\section*{Trap density from a capacitance transient: the transition layer}

\textbf{Conventions.} A metal contact lies at $x=0$ on a uniform n-type layer. The depletion region is $0<x<W$, the neutral bulk is $x>W$, and free electrons are left out of the space charge for $x<W$ (depletion approximation). The elementary charge is $q>0$, the static permittivity is $\varepsilon$, the contact area is $A$. The total potential drop is $V_b=V_{bi}+V_R$, with built-in potential $V_{bi}$ and reverse bias $V_R\ge 0$.

Electron traps of uniform density $N_t$ have the level $E_t$, defined so that a trap is half filled in equilibrium when $E_t=E_F$; a degeneracy factor is absorbed in $E_t$. $N_d$ denotes the net positive fixed charge density, divided by $q$, with all traps filled. An emptied trap adds $+q$, whether it is donor-like or acceptor-like. The difference $E_F-E_t>0$ is taken in the neutral bulk, where the traps are filled and the electron density is $N_d$.

\subsection*{Problem 1. Voltage balance and capacitance}
Traps are empty for $0<x<y$ and filled for $y<x<W$. Relate $V_b$ to $W$ and $y$. Find the capacitance measured at a frequency so high that the trap occupation stays fixed.

\textbf{Solution.} The field vanishes at $x=W$, so Gauss's law gives $F(x)=-\varepsilon^{-1}\int_x^W\rho\,dx'$. Integrating $-F$ and exchanging the order of integration,
\begin{equation}
V_b=\frac1\varepsilon\int_0^W dx\int_x^W\rho(x')\,dx'=\frac1\varepsilon\int_0^W x\,\rho(x)\,dx .
\end{equation}
Each charge is weighted by its distance from the contact. With $\rho=q(N_d+N_t)$ for $x<y$ and $\rho=qN_d$ for $y<x<W$,
\begin{equation}
V_b=\frac{q}{2\varepsilon}\left(N_dW^2+N_t\,y^2\right).
\end{equation}
At fixed $y$ a small change $dW$ gives $dQ=qAN_d\,dW$ and $dV_b=(q/\varepsilon)N_dW\,dW$. Hence
\begin{equation}
C=\frac{dQ}{dV_b}=\frac{\varepsilon A}{W}.
\end{equation}

\subsection*{Problem 2. The layer where traps stay filled}
Find the boundary $y$ in the steady state under reverse bias. Take the electron quasi-Fermi level as flat from the bulk up to the boundary.

\textbf{Solution.} Let $u=W-x$ be the distance from the depletion edge. As long as the traps between $x$ and $W$ are filled, the charge density there is $qN_d$, and the bands lie above their bulk position by
\begin{equation}
E_c(x)-E_c(\text{bulk})=\frac{q^2N_d\,u^2}{2\varepsilon}.
\end{equation}
The trap level rises by the same amount. It meets $E_F$ where this rise equals $E_F-E_t$, at $u=L$:
\begin{equation}
L=\sqrt{\frac{2\varepsilon\,(E_F-E_t)}{q^2N_d}},\qquad y=W-L .
\end{equation}
With a sharp occupation step, traps with $u<L$ are filled and those with $u>L$ are empty. This agrees with the charge density used for $u<L$. The crossing exists if $qV_b>E_F-E_t$; otherwise $y=0$. Neither $V_R$ nor $N_t$ enters $L$.

\subsection*{Problem 3. The filling pulse}
A pulse lowers the reverse bias for a time $t_p$, and the depletion width becomes $W_p$. Traps with $x>W_p-L_p$ are filled at its end. Find $L_p$ for a long and for a short pulse.

\textbf{Solution.} Let $c$ be the capture coefficient and $e_n$ the emission rate. The occupation $f$ obeys
\begin{equation}
\frac{df}{dt}=c\,n\,(1-f)-e_n f .
\end{equation}
To zeroth order in $N_t/N_d$, with Boltzmann statistics and now $u=W_p-x$,
\begin{equation}
n=N_d\,e^{-u^2/2\lambda^2},\qquad \lambda^2=\frac{\varepsilon k_BT}{q^2N_d}.
\end{equation}
Starting from empty traps, the solution is
\begin{equation}
f(t)=\frac{cn}{cn+e_n}\left[1-e^{-(cn+e_n)t}\right].
\end{equation}

\emph{Long pulse,} $e_nt_p\gg1$. The bracket tends to 1, and $f=1/2$ where $cn=e_n$. This is the equilibrium half-filling point of Problem 2, so
\begin{equation}
L_p=L,\qquad e_n=c\,N_d\,e^{-(E_F-E_t)/k_BT}.
\end{equation}

\emph{Short pulse,} $e_nt_p\ll1$. Near the half-filling point emission is dropped, which leaves $f=1-e^{-cnt_p}$. Half filling requires $cnt_p=\ln2$. Placing the sharp step there gives, for $cN_dt_p>\ln 2$,
\begin{equation}
L_p=\lambda\sqrt{2\ln\frac{c\,N_d\,t_p}{\ln2}} .
\end{equation}
At this point $cn=\ln2/t_p>e_n$. Since $n$ falls with $u$, it follows that $L_p<L$.

\subsection*{Problem 4. The capacitance step}
The bias returns to its reverse value at $t=0$. Let $C_0$ and $W_0$ be the capacitance and width just afterwards, before any emission, and $C$ and $W$ their final values. Find $\Delta C/C$ with $\Delta C=C_0-C$.

\textbf{Solution.} Just after the pulse the traps are empty for $x<W_p-L_p$. In the final state they are empty for $x<W-L$. The voltage is the same in both states, so Problem 1 gives
\begin{equation}
N_dW_0^2+N_t(W_p-L_p)^2=N_dW^2+N_t(W-L)^2 .
\end{equation}
Define
\begin{equation}
B=\frac{(W-L)^2-(W_p-L_p)^2}{W^2},\qquad 0\le W_p-L_p<W-L .
\end{equation}
With $C_0/C=W/W_0$,
\begin{equation}
\frac{C_0}{C}=\left(1+\frac{N_t}{N_d}B\right)^{-1/2}.
\end{equation}
For $N_t\ll N_d$ the expansion to first order is
\begin{equation}
\frac{\Delta C}{C}=-\frac{N_t}{2N_d}\,\frac{(W-L)^2-(W_p-L_p)^2}{W^2}.
\end{equation}
The sign is negative: trapped electrons reduce the positive space charge, and the depletion region widens to hold the same voltage. To this order $W$ and $W_p$ in $B$ may be replaced by their trap-free values $\sqrt{2\varepsilon V/(qN_d)}$, because the replacement changes $\Delta C/C$ in order $(N_t/N_d)^2$.

\subsection*{Problem 5. Size of the correction}
Compare the trap density with the simple estimate $N_t^{s}=2N_d|\Delta C|/C$. For a long pulse, express $B$ through voltages.

\textbf{Solution.} Inverting the result of Problem 4,
\begin{equation}
N_t=\frac{2N_d}{B}\,\frac{|\Delta C|}{C}=\frac{N_t^{s}}{B}.
\end{equation}
For $L>0$ the first square in $B$ is smaller than $W^2$, so $B<1$ and the simple estimate is too low. It corresponds to $B=1$, where every trap between the contact and $W$ changes its charge.

For a long pulse $L_p=L$, and the difference of squares factors:
\begin{equation}
B=\frac{(W-W_p)(W+W_p-2L)}{W^2}.
\end{equation}
Let $V_p$ be the total potential drop during the pulse and $V_t=(E_F-E_t)/q$. The trap-free widths and $L$ share the factor $\sqrt{2\varepsilon/(qN_d)}$, which cancels:
\begin{equation}
B=\frac{\left(\sqrt{V_b}-\sqrt{V_p}\right)\left(\sqrt{V_b}+\sqrt{V_p}-2\sqrt{V_t}\right)}{V_b},\qquad V_p>V_t .
\end{equation}
The permittivity has dropped out, and $N_d$ enters through the bulk Fermi level alone. Setting $L=0$ but keeping the pulse width leaves $B_0=1-V_p/V_b$, which exceeds $B$ by $2L(W-W_p)/W^2$.

\subsection*{Problem 6. Thermal width of the occupation step}
Replace the sharp step by the equilibrium occupation for a long pulse. Find the new $B$ to zeroth order in $N_t/N_d$, which gives $\Delta C/C$ to first order.

\textbf{Solution.} Write $a=(E_F-E_t)/k_BT$. Both steady states have
\begin{equation}
f(u)=\frac{1}{1+\exp\left(u^2/2\lambda^2-a\right)} .
\end{equation}
By Problem 1 the empty traps enter the voltage balance through their first moment,
\begin{equation}
M(W)=\int_0^W (W-u)\,[1-f(u)]\,du ,
\end{equation}
and the sharp-step value $(W-L)^2/2$ is replaced by $M(W)$. If $f$ has decayed at the contact in both states, the integrals over $f$ may be extended to infinity:
\begin{equation}
M(W)=\frac{W^2}{2}-W\ell+\int_0^\infty u f\,du,\qquad \ell=\int_0^\infty f\,du .
\end{equation}
The last integral is the same for $W$ and $W_p$ and cancels in the difference. Therefore
\begin{equation}
B_T=\frac{2[M(W)-M(W_p)]}{W^2}=\frac{(W-W_p)(W+W_p-2\ell)}{W^2}.
\end{equation}
The thermal width replaces $L$ by $\ell$ and does nothing else. With $s=u^2/2\lambda^2$,
\begin{equation}
\ell=\frac{\lambda}{\sqrt2}\int_0^\infty\frac{s^{-1/2}\,ds}{1+e^{s-a}} .
\end{equation}
For $a\gg1$ the Sommerfeld expansion gives $2\sqrt a-\pi^2a^{-3/2}/12$ for the integral. Since $L=\lambda\sqrt{2a}$,
\begin{equation}
\ell\simeq L\left(1-\frac{\pi^2}{24a^2}\right).
\end{equation}

\subsection*{Problem 7. Finite trap density}
Keep the sharp step and a long pulse, but do not expand in $r=N_t/N_d$. Find the widths and the capacitance step.

\textbf{Solution.} Let $\overline W=\sqrt{2\varepsilon V_b/(qN_d)}$ be the trap-free width. The steady state under reverse bias obeys
\begin{equation}
W^2+r(W-L)^2=\overline W^{\,2},
\end{equation}
whose root with $W>L$, for $\overline W>L$, is
\begin{equation}
W=\frac{rL+\sqrt{(1+r)\overline W^{\,2}-rL^2}}{1+r} .
\end{equation}
The same formula with $\overline W_p$, the trap-free width at $V_p$, gives $W_p$. Just after the pulse,
\begin{equation}
W_0=\sqrt{\overline W^{\,2}-r(W_p-L)^2},\qquad \frac{|\Delta C|}{C}=1-\frac{W}{W_0}.
\end{equation}
Given a reading $|\Delta C|/C$, the last equation is solved numerically for $r$. Its derivative at $r=0$ reproduces the first-order result of Problem 4.

\subsection*{Problem 8. An n-GaN diode}
A contact on n-GaN has $N_d=$ 10¹⁶ cm$^{-3}$ and a trap 0.6 eV below the conduction band edge. At 300 K the bias is pulsed from $-$5 V to 0 V, and the transient gives $|\Delta C|/C=$ 0.01. Find $N_t$ (a) for a long pulse and (b) for a pulse of 1 ms.

\textbf{Data.} The field lies along the $c$ axis, with static dielectric constant 10.4 (compiled value, Ioffe Institute). Assumed model parameters are a built-in potential $V_{bi}=$ 1 V, an isotropic density-of-states mass of 0.2 electron masses, and a bulk capture time $1/(cN_d)=$ 1 ns. The numbers below are therefore those of the model diode.

\textbf{Solution.} \emph{Fermi level.} For a parabolic band and a nondegenerate bulk,
\begin{equation}
E_c-E_F=k_BT\ln\frac{N_c}{N_d},\qquad N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2}.
\end{equation}
This gives $E_c-E_F=$ 0.140 eV, and hence $E_F-E_t=$ 0.460 eV.

\emph{Lengths.} The potential drops are $V_b=$ 6.0 V and $V_p=V_{bi}$. The trap-free widths and the transition layer are

\begin{center}
\begin{tabular}{lr}
Quantity & Value (nm)\\ \hline
$W$ at reverse bias & 830\\
$W_p$ during the pulse & 339\\
$L$ & 230\\
$W-L$ & 601\\
$W_p-L$ & 109
\end{tabular}
\end{center}

Since $W_p>L$, the trap level crosses the Fermi level during the pulse too, and the formulas of Problem 5 apply.

\emph{(a) Long pulse.} The weight is $B=$ 0.506, and the three estimates are

\begin{center}
\begin{tabular}{lr}
Estimate & $N_t$ (cm$^{-3}$)\\ \hline
$B=1$ & 2.00 × 10¹⁴\\
$L=0$, pulse width kept & 2.40 × 10¹⁴\\
transition layer included & 3.96 × 10¹⁴
\end{tabular}
\end{center}

The full correction multiplies the simple estimate by $1/B=$ 1.98. The thermal width of Problem 6 changes $L$ to $\ell=$ 229.7 nm, from $L=$ 230.0 nm, and $B$ to 0.5061, from 0.5056. The unexpanded equations of Problem 7 give $N_t=$ 4.05 × 10¹⁴ cm$^{-3}$ for the same reading, which differs from the first-order value by less than 5 per cent.

The correction to the simple estimate is largest at small reverse bias, and with the transition layer included it stays well above the $L=0$ result over the whole range shown. The plot gives the first-order factor $N_t/N_t^{s}=1/B$ against $V_R$ for long pulses to 0 V, with $N_d=$ 10¹⁶ cm$^{-3}$, a trap depth of 0.6 eV, $T=$ 300 K and $V_{bi}=$ 1 V held fixed.

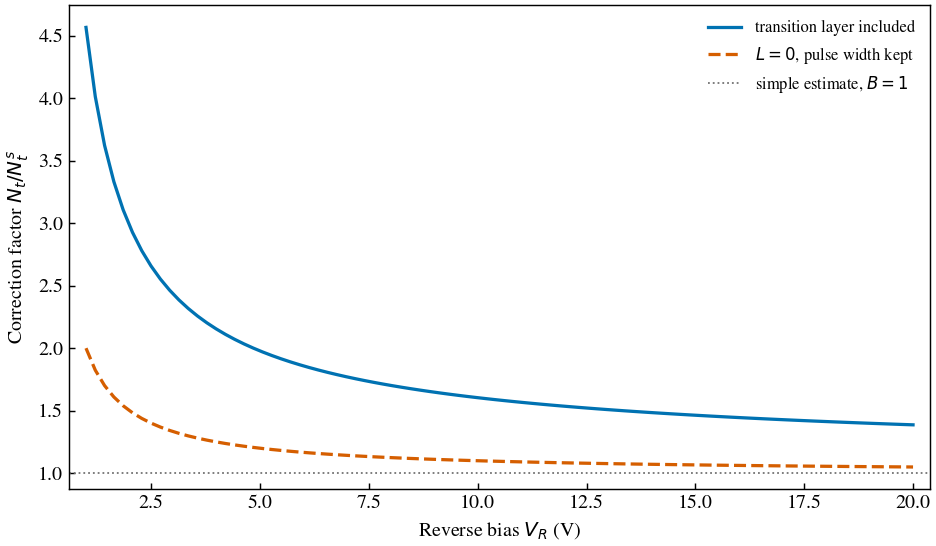

\emph{(b) Short pulse.} The model's emission rate is $e_n=$ 18.7 s$^{-1}$, so $e_nt_p=$ 0.0187 and the short-pulse formula of Problem 3 applies. It gives $L_p=$ 205 nm, which is less than $L$. The pulse leaves more traps near the contact empty, and the weight becomes
\begin{equation}
B=\frac{(W-L)^2-(W_p-L_p)^2}{W^2},
\end{equation}
with the value 0.497. The same reading now means
$N_t=$ 4.02 × 10¹⁴ cm$^{-3}$.